SPIN-DENSITY-WAVE THRESHOLD OF HUBBARD RINGS AND GAP OF THE INFINITE CHAIN

Problem

A ring of N = 4n + 2 sites (n = 1, 2, …) has one orthonormal orbital per site and holds N electrons, N/2 of each spin. Its Hamiltonian is

H = −t Σ_j,σ (c†_j,σ c_j+1,σ + c†_j+1,σ c_j,σ) + U Σ_j n_j↑ n_j↓,

with t > 0, U > 0 and site N identified with site 0. In unrestricted Hartree-Fock theory, find the equation for a spin-density wave that alternates from site to site, and the threshold U_c above which the wave exists. Evaluate U_c for N = 6 and for large N. Find the gap of the infinite chain at weak and at strong coupling. Derive the results by two methods and state what each assumes.

Conventions

The spin label is σ = +1 for ↑ and σ = −1 for ↓. The hopping matrix T has the element −t between neighbouring sites and zero elsewhere. The matrix S is diagonal, with S_jj = (−1)^j.

The state is a single determinant whose orbitals each have a definite spin along one common axis. Let P_σ be the projector on the occupied orbitals of spin σ, so that ⟨n_jσ⟩ = (P_σ)_jj. There is no exchange term between opposite spins, and Wick's theorem gives the energy

W = Σ_σ Tr(T P_σ) + U Σ_j ⟨n_j↑⟩⟨n_j↓⟩.   (1)

The Fock matrix F_σ is the derivative of W with respect to P_σ. It equals T plus the site potential U⟨n_j,−σ⟩. The wave is described by its staggered moment m, or by the energy Δ:

⟨n_jσ⟩ = ½[1 + σ(−1)^j m],   Δ = Um/2.   (2)

For these densities

F_σ = U/2 + T − σΔS.   (3)

The restricted solution has m = 0. Exchanging the two spins reverses m, so we take Δ ≥ 0. The gap E_g is the lowest empty eigenvalue of F_σ minus the highest occupied one. Euler's constant is written γ, and o(1) is a term that vanishes in the limit being taken. For the infinite chain, N → ∞ is taken first, at fixed U/t.

ROUTE 1. MINIMISING THE ENERGY OVER ORBITAL ROTATIONS

Step 1. The restricted determinant

The Bloch orbitals |k⟩ have site amplitudes exp(ikj)/√N, with k = 2πl/N and l an integer defined modulo N. They are eigenvectors of T with eigenvalues

e_k = −2t cos k.

Since N/4 is not an integer, k = ±π/2 does not occur and no e_k vanishes. The 2n + 1 = N/2 orbitals with |k| < π/2 have negative energy, and filling them with both spins gives a closed shell. Write Σ′ for a sum over these orbitals and Σ_k for a sum over all N values of k. Because e_k+π = −e_k, a function of |e_k| has Σ′ = ½ Σ_k.

Step 2. A family of trial determinants

Mix each occupied orbital with its empty partner, in opposite senses for the two spins:

|k, σ⟩ = cos θ_k |k⟩ + σ sin θ_k |k + π⟩,   |k| < π/2.   (4)

Different k use different pairs, so these orbitals are orthonormal for any real angles. The orbital (4) puts the density [1 + σ(−1)^j sin 2θ_k]/N on site j and has the hopping energy −|e_k| cos 2θ_k. The summed densities have the form (2), and their product on each site is (1 − m²)/4. Equation (1) becomes

W = −2 Σ′ |e_k| cos 2θ_k + (NU/4)(1 − m²),   m = (2/N) Σ′ sin 2θ_k.   (5)

Step 3. Stability of the restricted determinant

To second order in the angles, the change from the restricted energy is

δW = 4[Σ′ |e_k| θ_k² − (U/N)(Σ′ θ_k)²].   (6)

The Cauchy-Schwarz inequality gives

(Σ′ θ_k)² ≤ (Σ′ 1/|e_k|)(Σ′ |e_k| θ_k²),

with equality when θ_k is proportional to 1/|e_k|. The form (6) is therefore positive definite if (U/N) Σ′ 1/|e_k| < 1. If this quantity exceeds 1, the rotation with θ_k proportional to 1/|e_k| lowers the energy. The threshold is

1/U_c = (1/N) Σ_k 1/(2|e_k|).   (7)

Step 4. The gap equation

Differentiating (5) at finite angles, and using Δ = Um/2, gives

∂W/∂θ_k = 4(|e_k| sin 2θ_k − Δ cos 2θ_k).

Replacing θ_k by π/2 − θ_k leaves m unchanged and reverses cos 2θ_k, so the lowest energy has cos 2θ_k ≥ 0. On this branch the derivative vanishes for

cos 2θ_k = |e_k|/E_k,   sin 2θ_k = Δ/E_k,   E_k = √(e_k² + Δ²).   (8)

Inserting (8) in the expression for m gives 2Δ/U = (2/N) Σ′ Δ/E_k. Either Δ = 0, or

1 = (U/N) Σ_k 1/[2√(e_k² + Δ²)].   (9)

The right side falls monotonically from U/U_c at Δ = 0 to zero as Δ → ∞. Hence (9) has one positive root for U > U_c and none for U ≤ U_c. The energy (5) is continuous and periodic in the angles, so it attains a minimum. For U ≤ U_c that minimum is the restricted determinant. For U > U_c Step 3 excludes the restricted determinant, and the minimum is the root of (9).

In the pair |k⟩, |k + π⟩, the matrix F_σ − U/2 has diagonal elements e_k and −e_k and off-diagonal elements −σΔ, because S|k⟩ = |k + π⟩. Its eigenvalues are ∓E_k, and (4) with the angles (8) is the lower eigenvector. The smallest |e_k| is 2t sin(π/N), so

E_g = 2√(Δ² + 4t² sin²(π/N)),   (10)

which tends to 2Δ as N → ∞.

Step 5. The threshold for N = 6 and for large N

Put x = k + π/2. The occupied levels have |e_k| = 2t sin x_i, with x_i = (2i + 1)π/N and i = 0, …, N/2 − 1. Equation (7) reads

1/U_c = [1/(2tN)] Σ_i 1/sin x_i.   (11)

For N = 6 the three sines are 1/2, 1 and 1/2. The sum is 5, so U_c = 12t/5 = 2.4 t.

For large N write

1/sin x = 1/x + 1/(π − x) + g(x),

where g extends continuously to the interval from 0 to π. Between ε and π − ε, the left side integrates to 2 ln cot(ε/2) and the two pole terms to 2 ln[(π − ε)/ε]. Letting ε → 0 shows that the integral of g is 2 ln(2/π). The points x_i are midpoints of intervals of width 2π/N, so

Σ_i g(x_i) = (N/π)[ln(2/π) + o(1)].

The two pole terms have equal sums. The asymptotic form of the harmonic numbers gives for their total

(2N/π) Σ_i 1/(2i + 1) = (N/π)[ln 2N + γ + o(1)].

Adding the two parts and inserting them in (11),

2πt/U_c = ln(4N/π) + γ + o(1).   (12)

To leading order U_c falls as 2πt/ln N.

Step 6. The infinite chain

At fixed Δ > 0 the sum in (9) becomes an integral, and the four quarters of the zone contribute equally:

1 = (U/π) ∫_0^(π/2) dx/√(4t² sin²x + Δ²) = U K(μ)/[π√(4t² + Δ²)].   (13)

Here μ = 4t²/(4t² + Δ²), and K(μ) = ∫_0^(π/2) dx/√(1 − μ sin²x) is the complete elliptic integral of the first kind with parameter μ. The integral in (13) falls monotonically from infinity to zero as Δ grows. There is thus a root for every U > 0, with Δ → 0 as U → 0 and Δ → ∞ as U → ∞.

At weak coupling μ → 1, where K(μ) = ln[4/√(1 − μ)] + o(1). Since √(1 − μ) = Δ/√(4t² + Δ²), equation (13) gives 2πt/U = ln(8t/Δ) + o(1), or

Δ = 8t exp(−2πt/U) [1 + o(1)].   (14)

At strong coupling expand (9) in e_k²/Δ². The zone average of e_k² is 2t², so

1 = [U/(2Δ)] [1 − t²/Δ² + O(t⁴/Δ⁴)].

The leading solution is Δ = U/2. Inserting it in the correction term gives

2Δ = U − 4t²/U + O(t⁴/U³).   (15)

ROUTE 2. SELF-CONSISTENT DENSITY FROM THE RESOLVENT IN SITE SPACE

This route starts again from (2) and (3). It builds the density from the Fock matrix and requires it to reproduce the potential, without using any result of Route 1.

Step 1. The projector

Put h = F_σ − U/2 = T − σΔS. On a ring with even N, T connects sites of opposite parity. Hence TS + ST = 0, and with S² = 1,

h² = T² + Δ².

For Δ > 0, h has no zero eigenvalue. A shift by one site reverses S and preserves T, while conjugation with S reverses T and preserves S. The two operations together turn h into −h. The spectrum of h is therefore symmetric about zero, and the N/2 lowest orbitals are those of negative eigenvalue. Their projector is

P_σ = ½[1 − h (h²)^(−1/2)].

For any positive definite matrix A, A^(−1/2) = (2/π) ∫_0^∞ dω (ω² + A)^(−1), as is seen by applying both sides to an eigenvector. With y = √(ω² + Δ²),

P_σ = ½ − (1/π) ∫_0^∞ dω (T − σΔS)(y² + T²)^(−1).   (16)

Step 2. Self-consistency

The matrix (y² + T²)^(−1) preserves the parity of a site and T changes it, so their product has zero diagonal. By translation symmetry the diagonal element

G(y) = [(y² + T²)^(−1)]_jj

is the same on every site. The diagonal of (16) is then

⟨n_jσ⟩ = ½ + σ(−1)^j (Δ/π) ∫_0^∞ G(y) dω.

This has the form (2). It reproduces the potential if the coefficient of σ(−1)^j equals m/2 = Δ/U, which for Δ > 0 requires

1 = (U/π) ∫_0^∞ G(√(ω² + Δ²)) dω.   (17)

Because T² is positive semidefinite, G decreases with y and is bounded by 1/y². The right side of (17) thus decreases monotonically to zero with growing Δ. A positive root exists when its limit for Δ → 0 exceeds 1.

Step 3. The resolvent from a difference equation

Let u be the column of (y² + T²)^(−1) belonging to site 0. It vanishes on odd sites. Label the even sites j = 2p; they form a ring of M = N/2 points, and M is odd. On this ring

(y² + 2t²) u_p + t²(u_p+1 + u_p−1) = δ_p0.

Set y = 2t sinh φ, so that y² + 2t² = 2t² cosh 2φ. Away from p = 0 the solutions are (−1)^p exp(±2pφ). For odd M, the combination that obeys u_M = u_0 is

u_p = C (−1)^p sinh[(M − 2p)φ],   0 ≤ p ≤ M.

Both neighbours of p = 0 have the value −C sinh[(M − 2)φ]. The equation at p = 0 fixes C:

1 = 2t²C {cosh 2φ sinh Mφ − sinh[(M − 2)φ]} = 2t²C sinh 2φ cosh Mφ.

Now G = u_0 = C sinh Mφ, and 2t² sinh 2φ = y√(y² + 4t²). Therefore

G(y) = tanh(Nφ/2)/[y√(y² + 4t²)],   sinh φ = y/(2t).   (18)

Equations (17) and (18) are the gap equation of this route.

Step 4. The threshold

For Δ → 0 we have y = ω and dω = 2t cosh φ dφ. Equation (17) gives

2πt/U_c = ∫_0^∞ dφ tanh(Nφ/2)/sinh φ.   (19)

For N = 6 substitute s = sinh φ, and use sinh 3φ = s(4s² + 3) and cosh 3φ = (4s² + 1) cosh φ. The integral becomes

∫_0^∞ ds (4s² + 3)/[(s² + 1)(4s² + 1)]
= (1/3) ∫_0^∞ ds/(s² + 1) + (8/3) ∫_0^∞ ds/(4s² + 1)
= π/6 + 2π/3 = 5π/6.

Hence U_c = 12t/5, as in Route 1.

For large N split (19) at φ_0 = 1/√N. Below φ_0, replacing sinh φ by φ changes the integral by O(φ_0²). With X = Nφ_0/2, integration by parts gives

∫_0^X dx (tanh x)/x = ln X − ∫_0^∞ dx (ln x)/cosh²x + o(1).

The last integral is the standard one with value ln(π/4) − γ. Above φ_0, tanh(Nφ/2) differs from 1 by less than 2 exp(−√N), and

∫ dφ/sinh φ from φ_0 to ∞ = −ln tanh(φ_0/2) = ln(2/φ_0) + o(1).

The splitting point cancels in the sum, which is ln(4N/π) + γ + o(1). This is (12).

Step 5. The infinite chain

For N → ∞ at y > 0 the hyperbolic tangent in (18) tends to 1. The resulting G diverges as y → 0, so the spectrum of T² reaches down to zero. The symmetric spectrum of h then has its inner edges at ±Δ, and E_g = 2Δ. Equation (17) becomes

π/U = ∫_0^∞ dω/√[(ω² + Δ²)(ω² + Δ² + 4t²)].   (20)

This integral diverges as Δ → 0, so there is a root for every U > 0, and small U means small Δ.

At weak coupling split the integral at ω_0 = √(tΔ). Below ω_0 replace the second bracket by 4t², and above ω_0 drop Δ² from both brackets. Each replacement has a relative error O(Δ/t). The two parts are

[1/(2t)] arsinh(ω_0/Δ) = [1/(2t)] [ln(2ω_0/Δ) + o(1)],

[1/(2t)] arsinh(2t/ω_0) = [1/(2t)] [ln(4t/ω_0) + o(1)].

Their sum gives 2πt/U = ln(8t/Δ) + o(1), which is (14).

At strong coupling the integrand of (20) is 1/y² − 2t²/y⁴ + O(t⁴/y⁶). The integrals of 1/y² and 1/y⁴ over ω are π/(2Δ) and π/(4Δ³). Thus

1/U = 1/(2Δ) − t²/(2Δ³) + O(t⁴/Δ⁵),

and one iteration from Δ = U/2 gives (15).

AGREEMENT OF THE TWO ROUTES

Since G is the same on all sites, it is 1/N times the trace of (y² + T²)^(−1):

G(y) = (1/N) Σ_k 1/(y² + e_k²).

Each term integrates over ω to π/(2E_k), which turns (17) into (9). The two gap equations therefore coincide for every N = 4n + 2 and every Δ > 0.

The thresholds U_c/t follow. The last column uses (12) without its o(1) term.

N | sum (11) | integral (19) | large-N form (12)
6 | 2.4000 | 2.4000 | 2.4069
10 | 2.0112 | 2.0112 | 2.0130
30 | 1.4888 | 1.4888 | 1.4889
102 | 1.1542 | 1.1542 | 1.1542

The gap E_g/t = 2Δ/t of the infinite chain is listed next, with the two limiting forms taken without their remainders.

U/t | root of (13) | weak coupling (14) | strong coupling (15)
1 | 0.02988 | 0.02988 | –
2 | 0.6809 | 0.6914 | –
4 | 3.076 | 3.326 | 3.000
8 | 7.508 | – | 7.500
16 | 15.75 | – | 15.75

By (14) the gap closes as 16t exp(−2πt/U) for U → 0. By (15), E_g − U → 0 and m = 2Δ/U → 1 for U → ∞.

How does the gap of a ring, with its finite threshold, go over into that of the infinite chain? The plot shows E_g/t against U/t from (9) and (10) for N = 6, 10 and 30: each ring keeps its restricted gap 4t sin(π/N) up to U_c, where the wave sets in and the gap starts to rise, and both this plateau and U_c fall as N grows. The infinite chain has no threshold, and its gap from (13) follows the weak-coupling form (14) closely up to about U = 2t and lies increasingly below it at larger U.

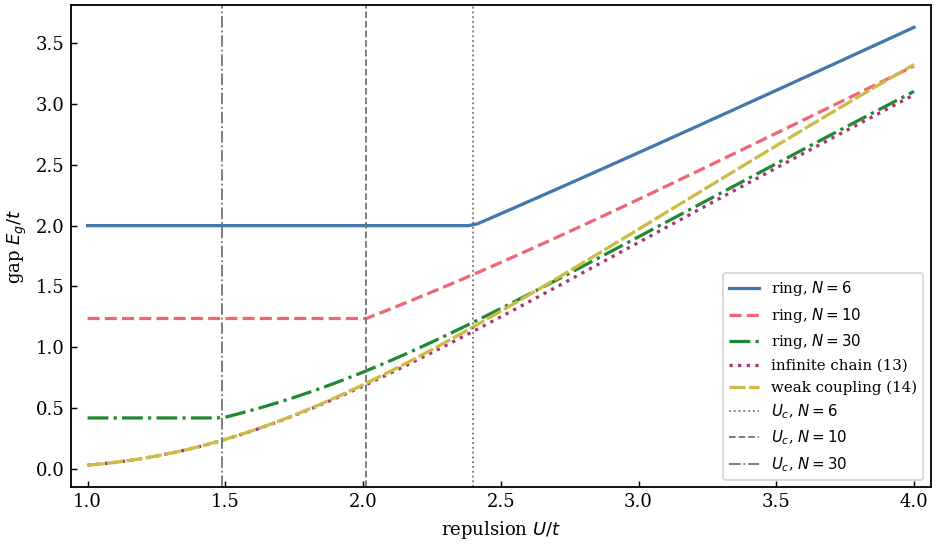

Numerical example

Take as a model a closed row of dangling-bond orbitals on a passivated semiconductor surface, with one electron per orbital and the assumed parameters t = 0.3 eV and U = 0.7 eV. The numbers that follow belong to this model.

The six-site ring has U_c = 0.720 eV, which exceeds U, so it has no alternating wave. The ten-site ring has U_c = 0.603 eV, which lies below U. For that ring (9) gives Δ = 0.136 eV and m = 0.389, and (10) gives E_g = 0.460 eV. For the infinite chain (13) gives E_g = 0.316 eV and m = 0.451.

WHAT EACH ROUTE ASSUMES

Both routes take one orbital per site, equal nearest-neighbour hopping, an on-site repulsion, half filling and periodic boundary conditions. Both describe the state by one determinant with collinear spins and the two-site pattern (2). Accordingly m is the moment of that determinant, and E_g is a difference of its Fock eigenvalues.

Route 1 assumes the variational family (4), in which each Bloch orbital mixes with its partner at k + π. It needs the eigenvectors of T, and it needs e_k ≠ 0 for the inequality of Step 3. It compares energies. A direction of descent within the family is also one among all determinants, so for U > U_c the restricted determinant is not a Hartree-Fock minimum. Stability for U < U_c, and the minimum property of the wave for U > U_c, are established within the family.

Route 2 assumes that the N/2 lowest eigenvectors of (3) are occupied. It needs the anticommutation of T and S, translation symmetry, and nearest-neighbour hopping for the difference equation, but no explicit orbitals. It compares no energies: U_c appears as the coupling at which a self-consistent solution with Δ > 0 branches from Δ = 0. The agreement of (7) and (19) shows that this branch point is the point where the restricted determinant loses stability against the rotations (4).

The condition N = 4n + 2 enters Route 1 as the closed shell and Route 2 as the oddness of M. For N = 4n, M is even, and the periodic solution in Step 3 of Route 2 has cosh in place of sinh. The tanh in (18) is then replaced by coth, and G behaves as 2/(Ny²) for small y. The right side of (17) grows as U/(NΔ) for Δ → 0, so such a ring has a solution with Δ > 0 for every U > 0.